\section*{Problem}

A cobalt seed is grown by chemical vapour deposition in a cylindrical via of diameter $d=5\,\mu\mathrm{m}$ and depth $L=50\,\mu\mathrm{m}$. The precursor concentration $C$ is taken as uniform over each cross-section and equals $C_0$ at the mouth. Write $c=C/C_0\ge 0$ and $x=z/L$, where $z$ is the depth below the mouth. The wall consumes molecules at the flux
\begin{equation}\label{eq:rate}
R=R_0\,r(c),\qquad r(c)=\frac{(1+K)c}{1+Kc},
\end{equation}
so that $R_0$ is the flux at the mouth wall. Here $K$ is the ratio of $C_0$ to the concentration at half saturation; high precursor pressure means large $K$.

Assume steady, isothermal diffusion with a constant coefficient $D$, no gas flow, no reaction on the floor and a diameter unchanged by the film. From the start of deposition, each consumed molecule adds a fixed volume $\Omega$ to the film where it reacts. The step coverage is $S=h(1)/h(0)$, with $h(x)$ the film thickness on the wall.

The assumed model parameters are $D=0.1\,\mathrm{cm^2/s}$, $C_0=10000\,\mu\mathrm{m}^{-3}$, $R_0=60\,\mathrm{nm^{-2}\,s^{-1}}$ and $K=20$; all numerical results belong to this model. Decide whether $S$ reaches the required value 0.9.

\section*{Wrong attempt (one line and the answer are false)}

The molecule balance on a slice of the via is $(\pi d^2/4)\,D\,\mathrm{d}^2C/\mathrm{d}z^2=\pi d\,R$. With primes for $\mathrm{d}/\mathrm{d}x$,
\begin{equation}\label{eq:ode}
c''=\Phi\,r(c),\qquad c(0)=1,\qquad c'(1)=0,\qquad \Phi=\frac{4R_0L^2}{dDC_0}.
\end{equation}
Since $c''\ge0$ and $c'(1)=0$, the concentration falls from 1 at the mouth to $c_L=c(1)$ at the floor. Multiplying by $x$ and integrating by parts gives
\begin{equation}\label{eq:moment}
c_L=1-\Phi\int_0^1 x\,r\bigl(c(x)\bigr)\,\mathrm{d}x .
\end{equation}
The function $r$ increases, because $\mathrm{d}r/\mathrm{d}c=(1+K)/(1+Kc)^2>0$. Hence $r\le r(1)=1$, and
\begin{equation}\label{eq:lower}
c_L\ge b,\qquad b=1-\frac{\Phi}{2}=1-\frac{2R_0L^2}{dDC_0}.
\end{equation}
For $b>0$ it follows that $r\ge r(b)$ along the whole wall, so Eq.~\eqref{eq:moment} also gives
\begin{equation}\label{eq:upper}
c_L\le u,\qquad u=1-\frac{\Phi}{2}\,r(b).
\end{equation}
The data yield $\Phi=1.20$, $b=0.400$, $r(b)=0.933$ and $u=0.440$. The attempt now takes the thickness to follow the concentration:
\begin{equation}\label{eq:wrong}
\frac{h(x)}{h(0)}=c(x),\qquad S=c_L\qquad\text{(wrong)}.
\end{equation}
It concludes, wrongly, that $0.400\le S\le 0.440$ and that the seed fails the requirement.

\section*{Symptom}

The claimed film does not contain all the cobalt that enters the via. Integrating Eq.~\eqref{eq:ode} once gives the number of molecules entering per unit time,
\begin{equation}\label{eq:inflow}
-\frac{\pi d^2}{4}\,\frac{DC_0}{L}\,c'(0)=\pi dLR_0\int_0^1 r\,\mathrm{d}x\ \ge\ \pi dLR_0\,r(b).
\end{equation}
A film that grows with flux $R_0$ at the mouth and has the shape of Eq.~\eqref{eq:wrong} accounts for $\pi dLR_0\int_0^1c\,\mathrm{d}x$ molecules per unit time. The convex profile $c(x)$ lies below its chord, so
\begin{equation}
\int_0^1c\,\mathrm{d}x\le\frac{1+u}{2}=0.720<r(b)=0.933.
\end{equation}
At least the fraction $1-(1+u)/[2r(b)]=0.229$ of the incoming cobalt is unaccounted for, although the steady state stores none in the gas.

The limit $K\to\infty$ at fixed $b>0$ exposes the same fault. There $r(b)\to1$, so the whole wall consumes at the flux $R_0$ and the film is uniform. Yet $u\to b$, and the attempt predicts $S\to b<1$.

\section*{Faulty line}

Equations~\eqref{eq:ode} to \eqref{eq:upper} are correct statements about the concentration. The fault is Eq.~\eqref{eq:wrong}, which equates the concentration ratio with the thickness ratio. Thickness is set by the consumption flux, and
\begin{equation}\label{eq:gap}
r(c)-c=\frac{Kc(1-c)}{1+Kc}.
\end{equation}
This difference vanishes for a first-order reaction, $K=0$, and is positive for $K>0$ and $0<c<1$. The inequality $S\ge b$ thus survives as a weaker bound, while the equality $S=c_L$ and the ceiling $S\le u$ are false here.

\section*{Mended derivation}

After a time $t$ the thickness is $h(x)=\Omega R_0\,r(c(x))\,t$. Since $r(1)=1$,
\begin{equation}\label{eq:cover}
S=r(c_L)=\frac{(1+K)c_L}{1+Kc_L}.
\end{equation}
Because $r$ increases, Eq.~\eqref{eq:lower} gives, under the stated premises,
\begin{equation}\label{eq:result}
\boxed{S\ge\frac{(1+K)b}{1+Kb},\qquad b=1-\frac{2R_0L^2}{dDC_0}>0.}
\end{equation}
Likewise Eq.~\eqref{eq:upper} gives $S\le r(u)$. For this via $0.933\le S\le 0.943$, so the seed meets the requirement. The mended film accounts for the whole inflow in Eq.~\eqref{eq:inflow}, and the bound tends to 1 as $K\to\infty$.

\section*{Size of the error}

To find $c_L$ itself, multiply Eq.~\eqref{eq:ode} by $c'$ and integrate from the floor:
\begin{equation}
(c')^2=2\Phi\,[G(c)-G(c_L)],\qquad G(c)=\frac{1+K}{K}\left[c-\frac{\ln(1+Kc)}{K}\right],
\end{equation}
where $\mathrm{d}G/\mathrm{d}c=r$. Separating variables over the full depth gives
\begin{equation}
\int_{c_L}^{1}\frac{\mathrm{d}c}{\sqrt{2\Phi\,[G(c)-G(c_L)]}}=1 .
\end{equation}
The numerical root is $c_L=0.427$, which the attempt would report as the coverage. Equation~\eqref{eq:cover} gives $S=0.940$, which exceeds the bound \eqref{eq:result} by 0.0066.

The slip understates the coverage by the factor
\begin{equation}
\frac{S}{c_L}=\frac{1+K}{1+Kc_L}=2.20,
\end{equation}
so its value is 55\,\% too low and its verdict is reversed. To obtain 10\,nm of cobalt at the foot of the wall, the attempt would call for 23.4\,nm at the mouth, where 10.6\,nm suffices.

The plot below shows the coverage $S=r(c_L)$, its bounds $r(b)$ and $r(u)$, and the attempt's value $c_L$ against $K$ at fixed $\Phi=1.20$. For small $K$ the reaction is nearly first order and $c_L$ is close to $S$, but as $K$ grows $c_L$ falls toward $b=0.400$ while $S$ rises toward 1, so the attempt gets even the trend wrong. At $K=20$ the bounds already enclose $S$ tightly, and both lie above the required value 0.9.

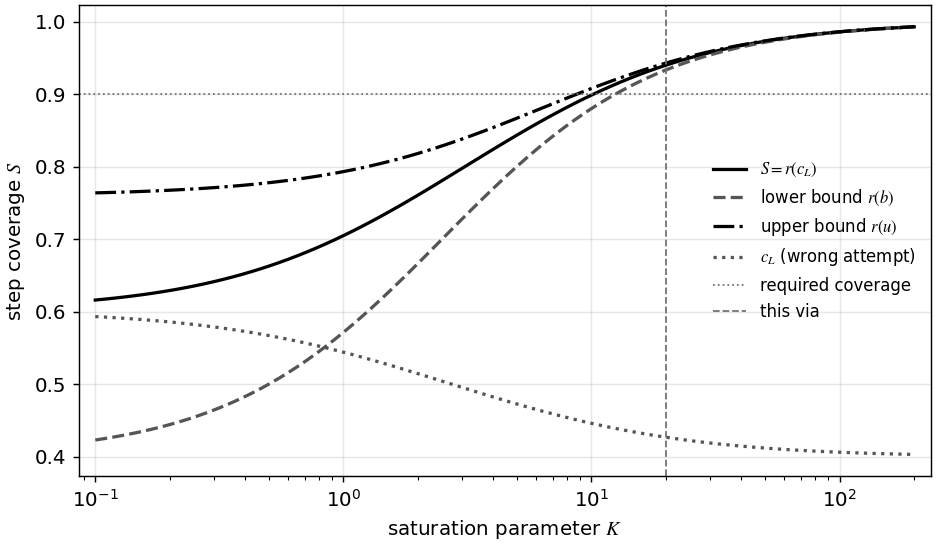

